THERMOMIGRATION IN A METAL LINE: SCALING AND LIMITS OF THE SORET STATE, THE DUFOUR EFFECT AND THEIR BOUND

1. System and conventions

A metal line holds a mobile interstitial solute (component 1) in a host lattice (component 2). One end is cold and the other is hot. The temperature gradient drives solute along the line, and a solute gradient drives heat. The aim is to find which dimensionless numbers govern both effects and where their regimes meet.

Premises: the line is isotropic, at uniform pressure and free of other stress. Both components are neutral, no electric current flows, and there is no reaction, external force or viscous flow. Magnetic field, magnetic order and rotation are absent.

c is the solute mass fraction, ρ the total mass density, T the absolute temperature and k the Boltzmann constant. Chemical potentials μ₁ and μ₂ and enthalpies h₁ and h₂ are per unit mass. J₁ is the solute mass flux relative to the centre-of-mass velocity, so J₂ = −J₁. J_q is the heat flux in that frame, and

J_q′ = J_q − (h₁ − h₂) J₁

is the heat flux without the enthalpy carried by diffusion. We write μ_c = ∂μ₁/∂c at fixed T and pressure. Stability is assumed: μ_c > 0, D > 0 and λ > 0.

2. From entropy production to the bound

The Gibbs relation and the balance laws give the local entropy production

σ = J_q·∇(1/T) − J₁·∇[(μ₁ − μ₂)/T].

At uniform pressure, ∇(μ/T) = (∇μ)_T/T − h∇T/T². The enthalpy terms therefore join J_q to form J_q′. The Gibbs–Duhem relation c dμ₁ + (1−c) dμ₂ = 0 at fixed T and pressure gives d(μ₁ − μ₂) = μ_c dc/(1−c). Hence

σ = −J_q′·∇T/T² − J₁·μ_c∇c/[T(1−c)].

The linear flux laws are

J₁ = −ρD∇c − ρc(1−c)D_T∇T
J_q′ = −λ∇T − ρcTμ_c D_F∇c.

D is the diffusion coefficient, D_T the thermal diffusion coefficient, D_F the Dufour coefficient and λ the conductivity at ∇c = 0. The forces conjugate to J_q′ and J₁ are −∇T/T² and −μ_c∇c/[T(1−c)]. Read against these forces, the cross coefficients are

L_1q = ρc(1−c)T²D_T and L_q1 = ρc(1−c)T²D_F.

Onsager reciprocity, L_1q = L_q1, gives D_F = D_T.

With sealed ends, the steady state has J₁ = 0:

∇c = −(D_T/D) c(1−c)∇T.

The ratio S_T = D_T/D is the Soret coefficient. If S_T > 0, solute collects at the cold end.

Now define the coupling number

Γ = ρc²(1−c)Tμ_c D_T²/(λD).

Putting the flux laws into σ and completing the square gives

σ = λ(1−Γ)|∇T|²/T² + μ_c|J₁|²/[ρDT(1−c)].

For any ∇T, one can choose ∇c so that J₁ = 0. Thus σ ≥ 0 for every pair of gradients if and only if Γ ≤ 1, that is

ρc²(1−c)Tμ_c D_T² ≤ λD.

The first term also shows that λ(1−Γ) is the conductivity of the Soret steady state. The bound says that this conductivity cannot be negative.

3. The interstitial model

Let each host atom offer b equivalent interstitial sites, with fraction y filled. The site density n_s is uniform and fixed. For atomic masses m₁ and m₂, counting atoms gives

c/(1−c) = b y m₁/m₂.

Solute atoms do not interact except that a site holds at most one. Then μ₁ = μ₁⁰ + (kT/m₁) ln[y/(1−y)], where μ₁⁰ does not depend on composition. Since dy/y = dc/[c(1−c)],

μ_c = kT/[m₁c(1−c)(1−y)].

The solute velocity relative to the host equals its velocity relative to the centre of mass divided by 1−c. The number flux relative to the host is therefore N = J₁/[m₁(1−c)]. Define the heat of transport Q as J_q′/N at ∇T = 0. The flux laws give

S_T = Q(1−y)/(kT²).

In these variables the mass-fraction factors cancel:

N = −n_sD[∇y + Q y(1−y)∇T/(kT²)]
J_q′ = −λ∇T − n_sDQ∇y
Γ = n_sDQ²y(1−y)/(kT²λ).

Γ has a direct reading. At N = 0 the Soret response is dy/dT = −Qy(1−y)/(kT²). At J_q′ = 0 the Dufour response is dT/dy = −n_sDQ/λ. Their product is Γ.

From here on Q, D and λ are constants of the model.

4. Dimensional analysis

A line of length L has end temperatures T_m − ΔT/2 and T_m + ΔT/2. The dimensional quantities are n_s, D, λ, Q, k, T_m, ΔT, L and time t: nine quantities in four base dimensions (mass, length, time, temperature). The dimensions of L, D, T_m and k are independent, so five groups remain beside y:

Q/(kT_m), ΔT/T_m, Dt/L², n_sL³ and χ = n_skD/λ.

The group n_sL³ drops out because the continuum equations contain length through ξ = x/L alone once time is scaled by L²/D. Dt/L² is the scaled time. From the other three groups and y we form two control numbers:

s = QΔT/(kT_m²) = [Q/(kT_m)](ΔT/T_m)
Γ = χ[Q/(kT_m)]² y(1−y).

The separation number s sets how far the solute shifts. The coupling number Γ sets how strongly that shift acts back on heat flow. D and λ enter Γ but not s.

For a temperature linear in ξ and ΔT ≪ T_m, the leading equation is

∂y/∂(Dt/L²) = ∂/∂ξ[∂y/∂ξ + s y(1−y)],

with the cold end at ξ = 0 and the bracket zero at both ends. Changing the sign of Q mirrors the profile and leaves Γ unchanged. We take Q > 0.

5. A model line in numbers

The operating conditions are T_m = 600 K, ΔT = 50 K, L = 10 µm and mean occupancy ȳ = 0.001. The assumed material parameters are Q = 0.4 eV, D = 10⁻¹² m²/s, n_s = 8 × 10²⁸ 1/m³ and λ = 50 W/(m K). Values computed with these parameters belong to this model line.

The conditions and parameters give:

Q/(kT_m) = 7.74
s = 0.645
S_T at ȳ = 0.0129 1/K
D_T at ȳ = 1.29 × 10⁻¹⁴ m²/(s K)
χ = 2.21 × 10⁻⁸
Γ at ȳ = 1.32 × 10⁻⁹

6. Weak and strong separation

At steady state dy/dξ = −s y(1−y). With K = y/(1−y) at the cold end,

y(ξ) = K e^(−sξ)/[1 + K e^(−sξ)].

The sealed line conserves the mean occupancy:

ȳ = (1/s) ln[(1+K)/(1+K e^(−s))].

Solving for K gives

K = [e^(sȳ) − 1]/[1 − e^(−s(1−ȳ))].

Small s. Write f = y(1−y) and f′ = 1−2y. Expansion about the midpoint, where y = y_m, gives

y = y_m − s f(ξ−½) + ½s² f f′(ξ−½)² + …

Averaging gives y_m = ȳ − s² f f′/24 to this order. At the cold end, therefore,

y(0) = ȳ + (s/2)ȳ(1−ȳ) + (s²/12)ȳ(1−ȳ)(1−2ȳ) + …

The linear term is the Soret law applied to half the temperature difference. The quadratic term is its leading correction.

Large s in a dilute line. For ȳ ≪ 1 and sȳ ≪ 1,

y(0)/ȳ = s/(1−e^(−s)) and y(1)/ȳ = s/(e^s−1).

For s ≫ 1 the cold-end ratio becomes s(1 + e^(−s) + …). The solute sits in a layer of thickness L/s. The weak form 1 + s/2 and the strong form s cross at s = 2:

s = 1: full 1.58, weak form 1.50, strong form 1
s = 2: full 2.31, weak form 2, strong form 2
s = 4: full 4.07, weak form 3, strong form 4
s = 8: full 8.0027, weak form 5, strong form 8

Site filling. When s(1−ȳ) ≫ 1, K tends to e^(sȳ) − 1, and

y(0) = 1 − e^(−sȳ).

For sȳ ≪ 1 this is sȳ(1 − sȳ/2 + …), so filling first lowers the strong form by the fraction sȳ/2. For sȳ ≫ 1 the cold end is full up to e^(−sȳ). The two leading forms, sȳ and 1, cross at s = 1/ȳ. A dilute line thus has three regimes: nearly uniform for s ≪ 2, a dilute cold layer for 2 ≪ s ≪ 1/ȳ, and a filled cold block of length ȳL for s ≫ 1/ȳ.

The full cold-end ratio y(0)/ȳ is compared with the weak form 1 + s/2, the strong form s and the filled limit 1/ȳ, all plotted against s at fixed ȳ = 0.001. The full result passes from the weak to the strong form around s = 2, then bends away from the strong form around s = 1/ȳ and levels off at the filled limit.

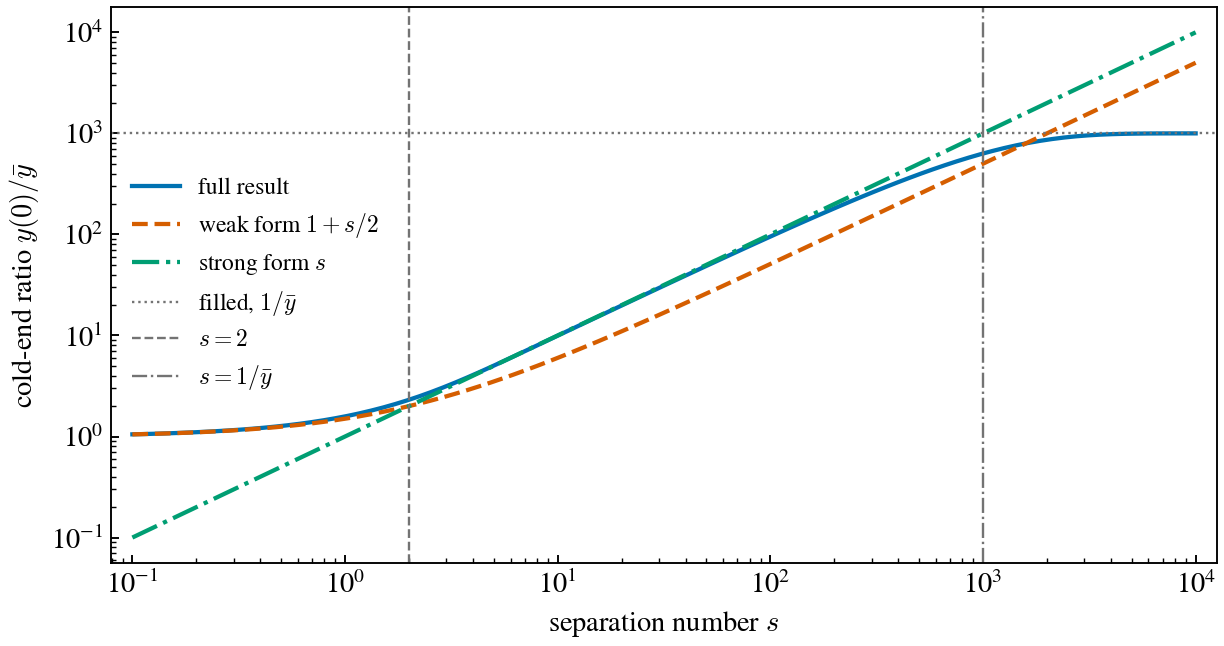

In the model line the cold end holds 1.36 times the mean occupancy and the hot end 0.712 times. The crossover s = 2 needs ΔT = 155 K. The filling crossover would need 7.76 × 10⁴ K. That exceeds T_m and so lies outside the premise ΔT ≪ T_m.

7. Temperature and its difference

At fixed Q and ΔT, s falls as 1/T_m². Setting s = 2 gives the crossover temperature

T_× = √[QΔT/(2k)] = 341 K

for the model. Below it the separation is strong, and above it weak. The operating temperature is above T_×.

The finite size of ΔT/T_m has a closed correction. The steady condition is d ln[y/(1−y)]/dT = −Q/(kT²). Integrating it from the cold end to the hot end gives

ln{[y/(1−y)]_cold/[y/(1−y)]_hot} = s/[1 − (ΔT/2T_m)²].

The leading relative correction to s is therefore (ΔT/2T_m)², which is 0.174 % for the model line. This result does not need a linear temperature profile.

Since s = [Q/(kT_m)](ΔT/T_m), strong separation with ΔT ≪ T_m requires Q ≫ kT_m.

8. Length and time

At fixed end temperatures, the steady occupancies do not depend on L. The time to reach them does. Let the line start uniform, with the linear temperature profile imposed at t = 0 and held.

Early times, small s. For t ≪ L²/D each end acts as the face of a half-space. To first order in s, the thermal flux imposes the slope −g on the deviation from ȳ at the cold face, with g = sȳ(1−ȳ)/L. The diffusion solution for constant surface flux gives

y(0) − ȳ = 2g√(Dt/π).

The steady deviation to first order is gL/2. The two expressions meet at

t_× = πL²/(16D) = 19.6 s

for the model line. Inverted for a given operating time t, the crossover length is L_× = 4√(Dt/π). For t = 1 h it is 135 µm. Much shorter lines reach the steady profile in that time. In much longer lines the shift is confined to layers of order √(Dt) at the ends.

Late times, dilute line. With y(1−y) replaced by y, try a deviation e^(−sξ/2) G(ξ) e^(−t/τ). The closed-end condition is G′ = −(s/2)G at both ends. With G = A cos qξ + B sin qξ, it requires (q² + s²/4) sin q = 0. The slowest decaying mode has q = π, so

τ = L²/[D(π² + s²/4)].

For small s, τ = [L²/(π²D)][1 − s²/(4π²) + …]. For large s, τ = [4L²/(Ds²)][1 − 4π²/s² + …]. These leading forms cross at s = 2π. The model line has τ = 10.0 s. Its crossover at s = 2π would need ΔT/T_m = 0.812. This is more than one half, so it too lies outside the premise ΔT ≪ T_m.

9. Weak and strong heat coupling

The steady-state conductivity is λ(1−Γ). For Γ ≪ 1 it is λ to leading order, with relative correction −Γ. Diffusion with J_q′ = 0 has the coefficient D(1−Γ), with the same relative correction.

At Γ = ½ the conductivity removed by coupling, λΓ, equals the conductivity left, λ(1−Γ). This marks the crossover. As Γ → 1, a temperature gradient at J₁ = 0 carries ever less heat and produces ever less entropy. Values Γ > 1 are forbidden.

Occupancy enters Γ through y(1−y). For y ≪ 1, Γ = χ[Q/(kT)]² y(1 − y), so the leading form is linear in y with relative correction −y. Near complete filling, the vacant fraction 1−y takes the place of y. The two linear forms cross at y = ½, where Γ has its maximum and each linear form is twice the true value. The bound holds at every filling if it holds there:

|Q| ≤ 2kT/√χ = 2√[kT²λ/(n_sD)].

At T_m the model's limit is 696 eV, above the assumed Q. Read as a limit on D at fixed Q and λ, the same condition is D ≤ 4λkT²/(n_sQ²) = 3.03 × 10⁻⁶ m²/s.

The Dufour effect has its own scale. If J_q′ = 0, an occupancy difference Δy sustains a temperature difference of size n_sDQΔy/λ. For Δy = ȳ this is 1.03 × 10⁻⁷ K in the model line.

10. Using the scaling

First compute s = QΔT/(kT_m²). For a dilute line, compare it with 2, then with 1/ȳ, to choose the uniform, layered or filled form. Next compare the operating time with πL²/(16D) to decide whether a line with small s has reached its steady profile. Finally compute Γ. It gives the relative loss of conductivity in the steady state, and a parameter set with Γ > 1 violates the second law.

Three scalings follow for a dilute line with small s. Doubling ΔT doubles the first-order solute shift and leaves Γ unchanged. Doubling L leaves the steady end occupancies unchanged and multiplies the settling time by four. Doubling D halves the settling time and doubles Γ, while the steady solute profile stays the same.